\section*{Coherent Sparrow limit for two in-phase vias}

Two equal, in-phase mask pinholes, which print a pair of tiny vias, are imaged coherently by a focused, aberration-free lens with a uniform circular pupil. The model is scalar and the holes are points. The separation $s$ of the geometric images and the numerical aperture $\mathrm{NA}$ both refer to the image side. The two images first show a central dip when $s$ exceeds $0.732\,\lambda/\mathrm{NA}$.

\subsection*{One dimensionless group}

The lengths $s$ and $\lambda$ and the pure number $\mathrm{NA}$ enter through
\begin{equation}
v=\frac{\pi\,\mathrm{NA}\,s}{\lambda},\qquad \xi=\frac{2\pi\,\mathrm{NA}\,x}{\lambda},
\end{equation}
where $x$ runs from the midpoint along the line joining the images. With the peak amplitude of one isolated via set to 1,
\begin{equation}
U(\xi)=h(v+\xi)+h(v-\xi),\quad h(\rho)=\frac{2J_1(\rho)}{\rho},\quad I=U^2 .
\end{equation}
Any threshold in $v$ therefore gives $s\propto\lambda/\mathrm{NA}$. Small $v$ means small $s$, small $\mathrm{NA}$ or large $\lambda$; large $v$ means the reverse, within the scalar model.

\subsection*{Small $v$: one spot}

Since $h$ is even, $U'(0)=0$ and $I''(0)=8\,h(v)\,h''(v)$. Inserting $h=1-v^2/8+v^4/192-\dots$ gives
\begin{equation}
I(0)=4-v^2+O(v^4),\qquad I''(0)=-2+\tfrac34v^2+O(v^4).
\end{equation}
The centre is a maximum, which flattens as $v$ grows.

\subsection*{Crossovers}

Bessel recurrences give
\begin{equation}
h''(v)=-\frac{2}{v^2}\left[vJ_1(v)-3J_2(v)\right]=-\frac{2}{v^2}\left[J_2(v)-vJ_3(v)\right].
\end{equation}
Let $j_{n,k}$ be the $k$-th positive zero of $J_n$. The ratio $vJ_3/J_2=\sum_k 2v^2/(j_{2,k}^2-v^2)$ rises from 0 to infinity on $0<v<j_{2,1}$, so $h''$ changes sign once there, from negative to positive, at
\begin{equation}
v_SJ_1(v_S)=3J_2(v_S),\qquad v_S=2.300.
\end{equation}
Because $h>0$ below $j_{1,1}$, the centre is a dip for $v_S<v<j_{1,1}$. At $v=j_{1,1}$ it is dark. For $j_{1,1}<v<j_{2,1}$, $h<0<h''$, and a local maximum returns at the centre.

The intensity $I$ along the line joining the images is plotted against $\xi$ for three fixed separations, $v=j_{1,1}/2=1.92$, $v=v_S=2.30$ and $v=j_{1,1}=3.83$. The single central peak at the smallest separation becomes a flat top at $v_S$, and at $j_{1,1}$ two separate peaks flank a dark centre.

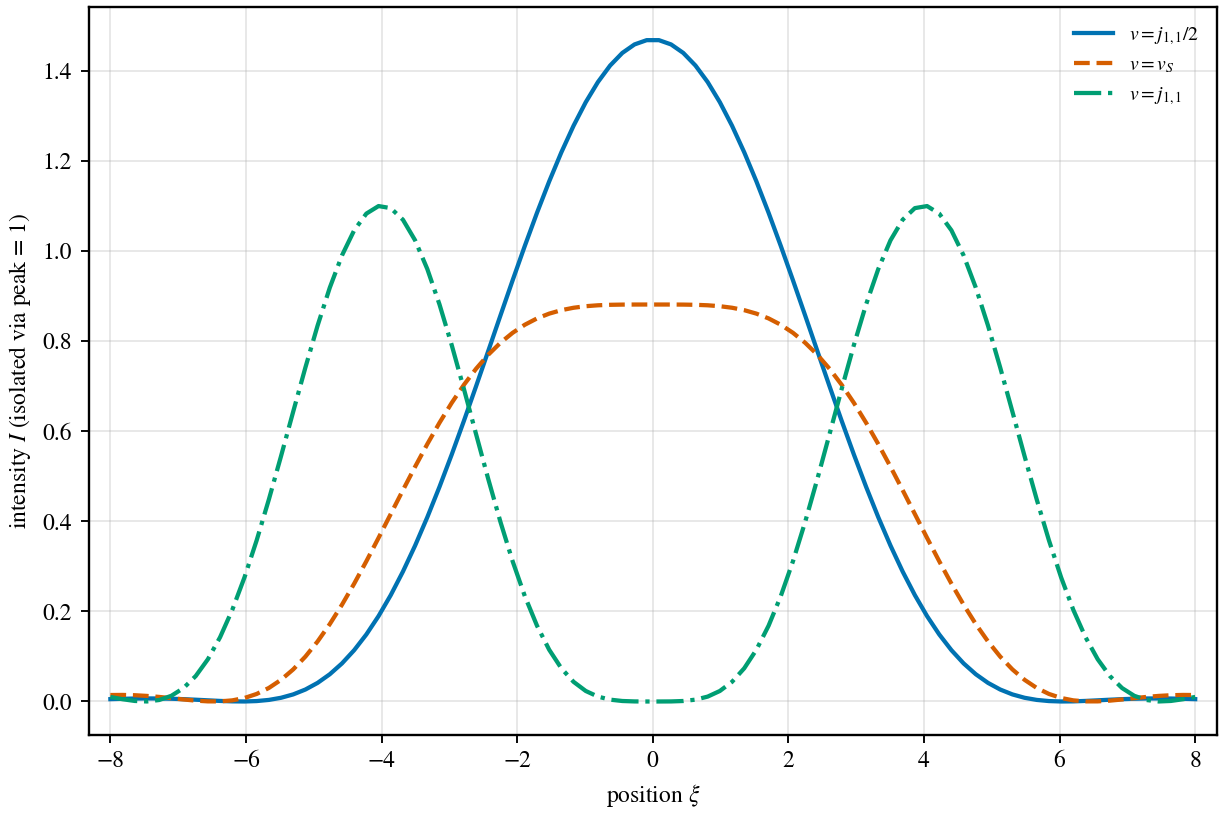

Just above threshold put $\delta=v-v_S$. Then $h''(v)\approx h'''\delta$, with $h'''=0.156$ and $h''''=-0.0257$ at $v_S$. Maximising the quartic expansion of $U$ gives peak positions and dip contrast
\begin{equation}
\xi_p^2\approx\frac{6h'''\delta}{|h''''|},\qquad
C=1-\frac{I(0)}{I(\xi_p)}\approx\frac{3h'''^2\delta^2}{|h''''|\,h(v_S)}=6.03\,\delta^2 .
\end{equation}
The peaks separate as $\delta^{1/2}$, while the contrast starts as $\delta^2$.

\subsection*{Large $v$: two spots}

The large-argument form of $J_1$ gives the midpoint intensity
\begin{equation}
I(0)\simeq\frac{32}{\pi v^3}\cos^2\!\left(v-\frac{3\pi}{4}\right).
\end{equation}
Near one image, with $\eta=\xi-v$, $U\approx1-\eta^2/8+h(2v)+h'(2v)\eta$. The peak intensity is thus $1+2h(2v)$ to first order, and the outward peak shift is
\begin{equation}
\eta_p\approx4h'(2v)=-\frac{4J_2(2v)}{v}.
\end{equation}
Both corrections have envelopes falling as $v^{-3/2}$.

\subsection*{Numbers at $\lambda=436$ nm, $\mathrm{NA}=0.42$}

\begin{tabular}{lccc}
Separation & $v$ & $s\,\mathrm{NA}/\lambda$ & $s$ (nm)\\ \hline
Rayleigh, $v=j_{1,1}/2$ & 1.92 & 0.610 & 633\\
Sparrow, $v=v_S$ & 2.30 & 0.732 & 760\\
Dark centre, $v=j_{1,1}$ & 3.83 & 1.22 & 1270
\end{tabular}

At the Rayleigh distance $h(2v)=0$, so the midpoint is $4h(v)^2=1.47$ times as bright as either geometric image point: the vias are still merged. A separation 10 nm above the Sparrow value gives $\delta=0.0303$ and, from the leading law, $C\approx0.00553$.